\section{The misplaced hydrogenic $2s$ node at finite projection time}

A fixed spherical node of radius $a$ divides the space of a one-electron ion into an inner and an outer pocket, each with a lowest energy of its own. The result that diffusion Monte Carlo (DMC) returns the smaller of the two, which lies at or below the $2s$ level and has a cusp at $a=2/Z$, assumes an infinite projection time. At finite time the higher pocket contributes a positive correction. It is derived below, together with a bound on all further terms, and evaluated for Li$^{2+}$.

\subsection{Model and conventions}

One nonrelativistic electron moves in the field of a fixed point nucleus of charge $Z$. Hartree atomic units are used, so that lengths are in bohr, energies in hartree ($E_{\mathrm h}$) and the imaginary time $\tau$ in $\hbar/E_{\mathrm h}$. The trial function is spherically symmetric, so the projection stays among $s$ states, and a state $\psi$ is represented by its radial function $u\propto r\psi$. The scaled variables
\begin{equation}
x=Zr,\quad b=Za,\quad \delta=b-2,\quad \epsilon=E/Z^2,\quad t=Z^2\tau
\end{equation}
remove $Z$ from the problem and leave the Hamiltonian
\begin{equation}
h=-\frac12\frac{d^2}{dx^2}-\frac1x .
\end{equation}
It acts on functions with $u(0)=0$, and the inner product is $\langle u|v\rangle=\int_0^\infty uv\,dx$. The normalised $2s$ function and its eigenvalue are
\begin{equation}
u_{2s}=\frac{1}{\sqrt8}\,x(2-x)e^{-x/2},\qquad \epsilon_{2s}=-\frac18 .
\end{equation}
The node of $u_{2s}$ lies at $x=2$, so $\delta$ measures the misplacement and is positive for a node that is too far out.

The random walk is taken in the limit of zero time step and infinite population, where it is described by its mean density. These two premises are kept throughout. The premise to be dropped is that of infinite projection time.

\subsection{Pocket energies and the cusp}

The fixed node adds the condition $u(b)=0$. The resulting operator $h_b$ is the direct sum of two independent Hamiltonians, one on $(0,b)$ and one on $(b,\infty)$. Their lowest eigenvalues are called $\epsilon_{\mathrm{in}}$ and $\epsilon_{\mathrm{out}}$, and the normalised eigenfunctions $v_{\mathrm{in}}$ and $v_{\mathrm{out}}$ are extended by zero outside their pockets. For a negative energy $\epsilon=-1/(2\nu^2)$, the solution that vanishes at the origin is $xe^{-x/\nu}\,{}_1F_1(1-\nu;2;2x/\nu)$ and the solution that decays at infinity is $xe^{-x/\nu}\,U(1-\nu,2,2x/\nu)$, where ${}_1F_1$ and $U$ are the confluent hypergeometric functions of Kummer and Tricomi. Negative pocket energies therefore follow from the smallest positive roots $\nu$ of
\begin{equation}
\label{eq:roots}
{}_1F_1(1-\nu;2;2b/\nu)=0\ \ \text{(in)},\qquad
U(1-\nu,2,2b/\nu)=0\ \ \text{(out)} .
\end{equation}

To find how a normalised pocket eigenstate $v$ responds to the node, differentiate $(h-\epsilon)v=0$ with respect to $b$, multiply by $v$ and integrate over the pocket. Two integrations by parts leave the boundary term $\pm\frac12v'\,\partial_bv$ at $x=b$, with the upper sign for the inner pocket and $v'=dv/dx$. Since $v$ vanishes at the moving boundary, $\partial_bv=-v'$ there, and
\begin{equation}
\label{eq:slope}
\frac{d\epsilon_{\mathrm{in}}}{db}=-\frac12v_{\mathrm{in}}'(b)^2,\qquad
\frac{d\epsilon_{\mathrm{out}}}{db}=+\frac12v_{\mathrm{out}}'(b)^2 .
\end{equation}
A nonzero solution cannot vanish together with its derivative at $x=b$. The inner energy thus falls strictly with $b$ and the outer energy rises strictly, and the same argument applies to every discrete level of either pocket.

At $b=2$ each lobe of $u_{2s}$ satisfies the boundary conditions of its pocket and has no interior zero, so it is the ground state of that pocket. The two energies therefore cross at $\epsilon_{2s}$. The norms of the lobes and the slope at the node define the constants
\begin{equation}
P_{\mathrm{in}}=\int_0^2u_{2s}^2\,dx=1-7e^{-2},\quad
P_{\mathrm{out}}=7e^{-2},\quad
J=\frac12u_{2s}'(2)^2=\frac{e^{-2}}{4},
\end{equation}
with $P_{\mathrm{in}}=0.0527$ and $P_{\mathrm{out}}=0.947$. Each normalised pocket function is a lobe divided by the square root of its $P$, so Eq.~\eqref{eq:slope} gives
\begin{equation}
\label{eq:linear}
\epsilon_{\mathrm{in}}=\epsilon_{2s}-\frac{J\delta}{P_{\mathrm{in}}}+O(\delta^2),\qquad
\epsilon_{\mathrm{out}}=\epsilon_{2s}+\frac{J\delta}{P_{\mathrm{out}}}+O(\delta^2).
\end{equation}

Let the subscripts $<$ and $>$ label the pocket of lower and of higher energy. The lower pocket is the inner one for $\delta>0$ and the outer one for $\delta<0$. By monotonicity the deficit $D=\epsilon_{2s}-\epsilon_<$ is positive for every $\delta\ne0$, and near the crossing
\begin{equation}
\label{eq:cusp}
D=\begin{cases}
\dfrac{\delta}{4(e^2-7)}+O(\delta^2), & \delta>0,\\[2ex]
\dfrac{|\delta|}{28}+O(\delta^2), & \delta<0 .
\end{cases}
\end{equation}
This is the cusp, with an error linear in $a-2/Z$. It is compatible with the variational principle: $v_<$ has one sign, so it is not orthogonal to the $1s$ function, and the bound that applies to it is the $1s$ eigenvalue $-\frac12$.

\subsection{Where the infinite projection time enters}

Equation~\eqref{eq:cusp} is a statement about the spectrum of $h_b$. To make it a statement about DMC, the energy of the walk must be identified with the bottom of that spectrum, and this step depends on time and on the starting distribution. The trial function is assumed to be the $2s$ function with its node moved and its exponent unchanged,
\begin{equation}
\label{eq:trial}
u_T=x(b-x)e^{-x/2},\qquad
(h-\epsilon_{2s})u_T=-\frac{\delta}{2}\,e^{-x/2}.
\end{equation}
Its squared norm and its variational energy follow by elementary integration:
\begin{equation}
\label{eq:var}
N=\langle u_T|u_T\rangle=2(4-2\delta+\delta^2),\qquad
\epsilon_V=\epsilon_{2s}-\frac{\delta^2}{2N}.
\end{equation}

The walkers start from the density $u_T^2/N$. At time $t$ their weighted density is $f=u_T\,e^{-th_b}u_T/N$, and its integral is
\begin{equation}
W(t)=\sum_kw_ke^{-t\epsilon_k},\qquad
w_k=\frac{\langle v_k|u_T\rangle^2}{N},\qquad \sum_kw_k=1 .
\label{eq:weights}
\end{equation}
The sum runs over the eigenstates $v_k$ of $h_b$ in both pockets and includes an integral over the continuum of the outer one. The DMC energy is defined as the mixed estimate, the average of the local energy $hu_T/u_T$ over $f$. Because $u_T$ vanishes at $0$ and at $b$, $hu_T=h_bu_T$, and
\begin{equation}
\label{eq:mixed}
\epsilon(t)=-\frac{d\ln W}{dt}
=\frac{\sum_kw_k\epsilon_ke^{-t\epsilon_k}}{\sum_kw_ke^{-t\epsilon_k}} .
\end{equation}
A reference energy common to both pockets multiplies the numerator and the denominator by the same factor and drops out.

The trial function has one sign in each pocket, so the ground-state weights $w_{\mathrm{in}}$ and $w_{\mathrm{out}}$ are both positive. The lowest exponential then dominates Eq.~\eqref{eq:mixed} as $t\to\infty$, and $\epsilon(t)\to\epsilon_<$. This limit is the point at which the assumption enters. No walker crosses the node, so the higher pocket loses its share of the population through the difference of the two growth rates,
\begin{equation}
\label{eq:gap}
\gamma=\epsilon_>-\epsilon_<=\kappa|\delta|+O(\delta^2),\qquad
\kappa=\frac{J}{P_{\mathrm{in}}P_{\mathrm{out}}}=\frac{e^2}{28(e^2-7)},
\end{equation}
where $\kappa=0.678$. The rate $\gamma$ vanishes at the position of the cusp. At any finite time there is consequently an interval of node radii around $2/Z$ in which the higher pocket has not been removed.

\subsection{The first correction and a bound on the rest}

To order the terms of Eq.~\eqref{eq:mixed}, the two pocket ground states must be separated from the other levels. The $3s$ function provides the separation. It is proportional to $x(27-18x+2x^2)e^{-x/3}$, has the eigenvalue $\epsilon_{3s}=-1/18$, and vanishes at $x_{1,2}=(9\mp3\sqrt3)/2$, that is at $1.902$ and $7.098$. On $(0,x_1)$ and on $(x_2,\infty)$ it has no interior zero and is the pocket ground state. On $(0,x_2)$ and on $(x_1,\infty)$ it has one interior zero and, by the Sturm oscillation theorem, is the second pocket state. The monotonic dependence of the levels on $b$ then gives
\begin{equation}
\label{eq:window}
\epsilon_<\le\epsilon_><\epsilon_{3s}<\epsilon_k
\qquad\text{for}\quad x_1<b<x_2 ,
\end{equation}
where $k$ is any state other than the two pocket ground states. The node is taken to lie in this window from here on, with $\delta\ne0$, and a primed sum runs over those other states.

Write the energy as
\begin{equation}
\label{eq:split}
\epsilon(t)=\epsilon_<+C(t)+R(t),
\end{equation}
where $\epsilon_<+C$ is the value of Eq.~\eqref{eq:mixed} with the two ground states alone. Subtracting $\epsilon_<$ from that two-term average gives the first correction,
\begin{equation}
\label{eq:corr}
C(t)=\frac{w_>\gamma\,e^{-t\epsilon_>}}{w_<e^{-t\epsilon_<}+w_>e^{-t\epsilon_>}}
=\frac{\gamma}{1+(w_</w_>)\,e^{\gamma t}} .
\end{equation}
It is the gap multiplied by the share of the higher pocket in the two-state population. It is positive and smaller than $\gamma$, and for $e^{\gamma t}\gg w_>/w_<$ it decays as $(w_>/w_<)\,\gamma e^{-\gamma t}$.

The remainder follows by averaging $\epsilon_k-\epsilon_<-C$ with the weights of Eq.~\eqref{eq:mixed}. The two ground-state terms cancel by the definition of $C$, which leaves
\begin{equation}
R(t)=\frac1W{\sum_k}'w_k\,(\epsilon_k-\epsilon_<-C)\,e^{-t\epsilon_k}.
\end{equation}
No term is negative, because $C<\gamma$ and $\epsilon_k>\epsilon_>$. An upper bound results from dropping $C$ in the bracket, replacing each $e^{-t\epsilon_k}$ by $e^{-t\epsilon_{3s}}$, and keeping just the two ground states in $W$. Division by the first form of Eq.~\eqref{eq:corr} then yields
\begin{equation}
\label{eq:bound}
0\le\frac{R(t)}{C(t)}\le\frac{\mu}{w_>\gamma}\,e^{-(\epsilon_{3s}-\epsilon_>)t},
\end{equation}
with
\begin{equation}
\label{eq:mu}
\mu={\sum_k}'w_k(\epsilon_k-\epsilon_<)=\epsilon_V-\epsilon_<-w_>\gamma .
\end{equation}
The last equality uses $\sum_kw_k\epsilon_k=\epsilon_V$, so the bound can be evaluated without knowing any excited pocket state.

The order of $\mu$ in $\delta$ is fixed by the squared norm of the second expression in Eq.~\eqref{eq:trial},
\begin{equation}
\sum_kw_k(\epsilon_k-\epsilon_{2s})^2=\frac{\delta^2}{4N}.
\end{equation}
Every primed state has $\epsilon_k-\epsilon_{2s}>\epsilon_{3s}-\epsilon_{2s}=5/72$, and therefore
\begin{equation}
\label{eq:small}
{\sum_k}'w_k\le\Bigl(\frac{72}{5}\Bigr)^2\frac{\delta^2}{4N},\qquad
{\sum_k}'w_k(\epsilon_k-\epsilon_{2s})\le\frac{72}{5}\,\frac{\delta^2}{4N}.
\end{equation}
Hence $\mu=O(\delta^2)$. The weights of all states in one pocket add up to the fraction of $N$ in that pocket, so Eq.~\eqref{eq:small} also gives $w_{\mathrm{in}}=P_{\mathrm{in}}+O(\delta)$ and $w_{\mathrm{out}}=P_{\mathrm{out}}+O(\delta)$. The prefactor in Eq.~\eqref{eq:bound} is thus of order $|\delta|$. The term $C$ is the first correction in two senses: $R$ is smaller by a power of the misplacement, and it decays faster in time.

\subsection{Rounding of the cusp}

For a small misplacement, insert the energies of Eq.~\eqref{eq:linear} and the weights $P_{\mathrm{in}}$ and $P_{\mathrm{out}}$ into the two-state average. Both signs of $\delta$ are then covered by one formula,
\begin{equation}
\label{eq:scaling}
\epsilon(t)-\epsilon_{2s}
=J\delta\,\frac{1-e^{\kappa\delta t}}{P_{\mathrm{out}}+P_{\mathrm{in}}e^{\kappa\delta t}}+O(\delta^2).
\end{equation}
The error term is uniform in $t$. Indeed $R=O(\delta^2)$ at every time by Eq.~\eqref{eq:bound}, while $C/\gamma$ is a logistic function of $\gamma t+\ln(w_</w_>)$, which changes by $O(\delta)$ at every $t\ge0$ when $\gamma$ and $w_</w_>$ undergo relative changes of order $\delta$.

For $\kappa\delta t\to+\infty$ the first term of Eq.~\eqref{eq:scaling} tends to $-J\delta/P_{\mathrm{in}}$, and for $\kappa\delta t\to-\infty$ it tends to $J\delta/P_{\mathrm{out}}$. These are the two branches of Eq.~\eqref{eq:cusp}. For $\kappa|\delta|t\ll1$ it reduces instead to $-J\kappa t\,\delta^2$, and no term linear in $\delta$ remains. The cancellation occurs because the slope of each pocket energy is inversely proportional to the starting population of that pocket:
\begin{equation}
P_{\mathrm{in}}\frac{d\epsilon_{\mathrm{in}}}{db}
+P_{\mathrm{out}}\frac{d\epsilon_{\mathrm{out}}}{db}=-J+J=0
\qquad\text{at}\quad b=2 .
\end{equation}
At every finite time the energy therefore has zero slope at the correct node, and the limits of long time and small misplacement do not commute:
\begin{equation}
\lim_{t\to\infty}\lim_{\delta\to0^\pm}\frac{\epsilon(t)-\epsilon_{2s}}{|\delta|}=0,\qquad
\lim_{\delta\to0^\pm}\lim_{t\to\infty}\frac{\epsilon(t)-\epsilon_{2s}}{|\delta|}=-\frac{J}{P_<}.
\end{equation}
The condition $\kappa|\delta|t=1$ defines the scale over which the cusp is rounded. In unscaled variables it reads
\begin{equation}
\label{eq:width}
|a-2/Z|=\frac{1}{\kappa Z^3\tau}.
\end{equation}

The rounding does not restore the upper bound. Differentiating Eq.~\eqref{eq:mixed} shows that $-d\epsilon/dt$ is the variance of $\epsilon_k$ in the distribution $w_ke^{-t\epsilon_k}/W$, so the energy cannot rise with time. Together with Eq.~\eqref{eq:var} this gives, for the trial function of Eq.~\eqref{eq:trial} and $\delta\ne0$,
\begin{equation}
\epsilon_<\le\epsilon(t)\le\epsilon_V<\epsilon_{2s}.
\end{equation}
A finite projection time thus changes the size of the error and its order in $\delta$, and leaves its sign unchanged.

The time needed to approach the infinite-time result follows by solving $C(t_\theta)=\theta D$ for a chosen fraction $\theta$, with $0<\theta D<C(0)$. Equation~\eqref{eq:corr} gives
\begin{equation}
\label{eq:time}
t_\theta=\frac1\gamma\ln\Bigl[\frac{w_>}{w_<}\Bigl(\frac{\gamma}{\theta D}-1\Bigr)\Bigr].
\end{equation}
As $\delta\to0$, Eqs.~\eqref{eq:linear} and \eqref{eq:gap} give $\gamma/D\to1/P_>$, and the unscaled time becomes, to leading order,
\begin{equation}
\label{eq:timelin}
\tau_\theta\simeq\frac{1}{\kappa Z^3|a-2/Z|}\,\ln\frac{1/\theta-P_>}{P_<}.
\end{equation}
It grows in inverse proportion to the misplacement, so a better node needs a longer projection before its error takes the linear form of Eq.~\eqref{eq:cusp}.

\subsection{Size of the correction for Li$^{2+}$}

For $Z=3$ the $2s$ level of the model lies at $E_{2s}=-1.125\,E_{\mathrm h}$ and its node at $0.6667$ bohr. By Eq.~\eqref{eq:linear} the slopes $dE/da$ at the crossing are $-17.3\,E_{\mathrm h}$ per bohr for the inner pocket and $0.964\,E_{\mathrm h}$ per bohr for the outer one. The node is placed at $a=(2/Z)(1\pm\eta)$ with an assumed relative misplacement $\eta=0.01$. Both positions, called outward and inward, lie in the window of Eq.~\eqref{eq:window}. Table~\ref{tab:pockets} lists the pocket energies from Eq.~\eqref{eq:roots}, the weights from Eq.~\eqref{eq:weights}, and the quantities that enter the bound.

\begin{table}[ht]
\centering
\caption{Pocket data for Li$^{2+}$ with the node displaced outward and inward. Energies are in millihartree (m$E_{\mathrm h}$).}
\label{tab:pockets}
\begin{tabular}{lrr}
\hline
 & outward & inward\\
\hline
$a$ (bohr) & $0.6733$ & $0.6600$\\
$E_{\mathrm{in}}-E_{2s}$ & $-113.47$ & $117.93$\\
$E_{\mathrm{out}}-E_{2s}$ & $6.39$ & $-6.47$\\
$Z^2\gamma$ & $119.85$ & $124.40$\\
$Z^2(\epsilon_{3s}-\epsilon_>)$ & $619$ & $507$\\
$w_{\mathrm{in}}$ & $0.0554$ & $0.0500$\\
$w_{\mathrm{out}}$ & $0.9446$ & $0.9500$\\
$\mu/(w_>\gamma)$ (per cent) & $0.029$ & $0.48$\\
\hline
\end{tabular}
\end{table}

At infinite time the energy lies below the $2s$ level by $Z^2D=113.5$~m$E_{\mathrm h}$ for the outward node and by $6.47$~m$E_{\mathrm h}$ for the inward node. The linear terms of Eq.~\eqref{eq:cusp} give $115.7$ and $6.43$~m$E_{\mathrm h}$. By Eq.~\eqref{eq:bound} and the last row of Table~\ref{tab:pockets}, the remainder $R$ is less than one per cent of $C$ at all times for both nodes. Table~\ref{tab:times} gives the correction of Eq.~\eqref{eq:corr} and the resulting error $Z^2(C-D)$, which by Eq.~\eqref{eq:split} equals $E(\tau)-E_{2s}$ apart from that remainder.

\begin{table}[ht]
\centering
\caption{Finite-time correction $Z^2C$ and two-state error $Z^2(C-D)$ for Li$^{2+}$, in m$E_{\mathrm h}$.}
\label{tab:times}
\begin{tabular}{rrrrr}
\hline
 & \multicolumn{2}{c}{outward} & \multicolumn{2}{c}{inward}\\
$\tau$ ($\hbar/E_{\mathrm h}$) & correction & error & correction & error\\
\hline
$2$ & $111.5$ & $-1.9$ & $4.90$ & $-1.57$\\
$10$ & $100.3$ & $-13.1$ & $1.86$ & $-4.61$\\
$20$ & $72.9$ & $-40.6$ & $0.54$ & $-5.93$\\
$40$ & $14.8$ & $-98.6$ & $0.05$ & $-6.43$\\
$\infty$ & $0$ & $-113.5$ & $0$ & $-6.47$\\
\hline
\end{tabular}
\end{table}

At $\tau=10\,\hbar/E_{\mathrm h}$ the correction cancels $88$ per cent of the infinite-time error for the outward node and $29$ per cent for the inward node. The ratio of the outward to the inward error is then $2.8$, against $17.5$ at infinite time. The rounding scale of Eq.~\eqref{eq:width} at this time is $0.0055$ bohr, or $0.82$ per cent of the node radius, which is comparable to the assumed misplacement. The first term of Eq.~\eqref{eq:scaling}, which needs no numerical pocket energies, gives errors of $-12.9$ and $-4.46$~m$E_{\mathrm h}$ for the two nodes.

How much of the cusp has formed after a given projection time? The figure shows the error $E(\tau)-E_{2s}$ from the first term of Eq.~\eqref{eq:scaling} against the relative misplacement $\delta/2$, for $Z=3$ and the four finite times of Table~\ref{tab:times}, together with the linear branches of Eq.~\eqref{eq:cusp} that it approaches at infinite time. Every finite-time curve has a smooth maximum at the correct node, and as $\tau$ grows the rounded region narrows and the curves close in on the shallow inward branch sooner than on the steep outward one.

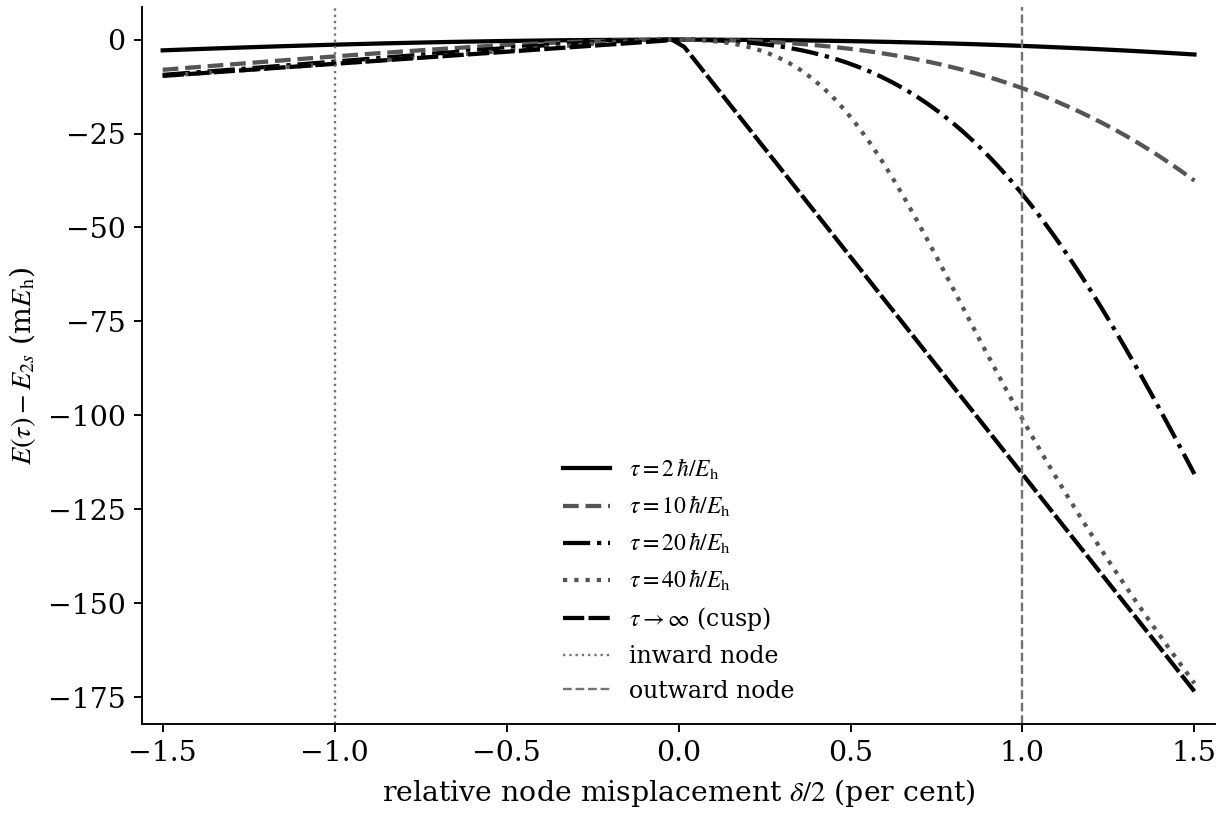

The two gaps in Table~\ref{tab:pockets} agree to within five per cent, but the starting populations of the surviving pockets differ. For the inward node the surviving pocket is the outer one, which holds the majority of the walkers from the start. For the outward node it is the inner one, whose ground state starts with $5.5$ per cent of the population and draws level with the outer ground state at $\tau=\ln(w_{\mathrm{out}}/w_{\mathrm{in}})/(Z^2\gamma)=23.7\,\hbar/E_{\mathrm h}$. Reducing the correction to a fraction $\theta=0.1$ of the deficit takes, by Eq.~\eqref{eq:time}, $\tau_\theta=42.5\,\hbar/E_{\mathrm h}$ for the outward node and $18.6\,\hbar/E_{\mathrm h}$ for the inward node. The leading-order form, Eq.~\eqref{eq:timelin}, gives $42.2$ and $19.3\,\hbar/E_{\mathrm h}$, and at that order both times double when the misplacement is halved.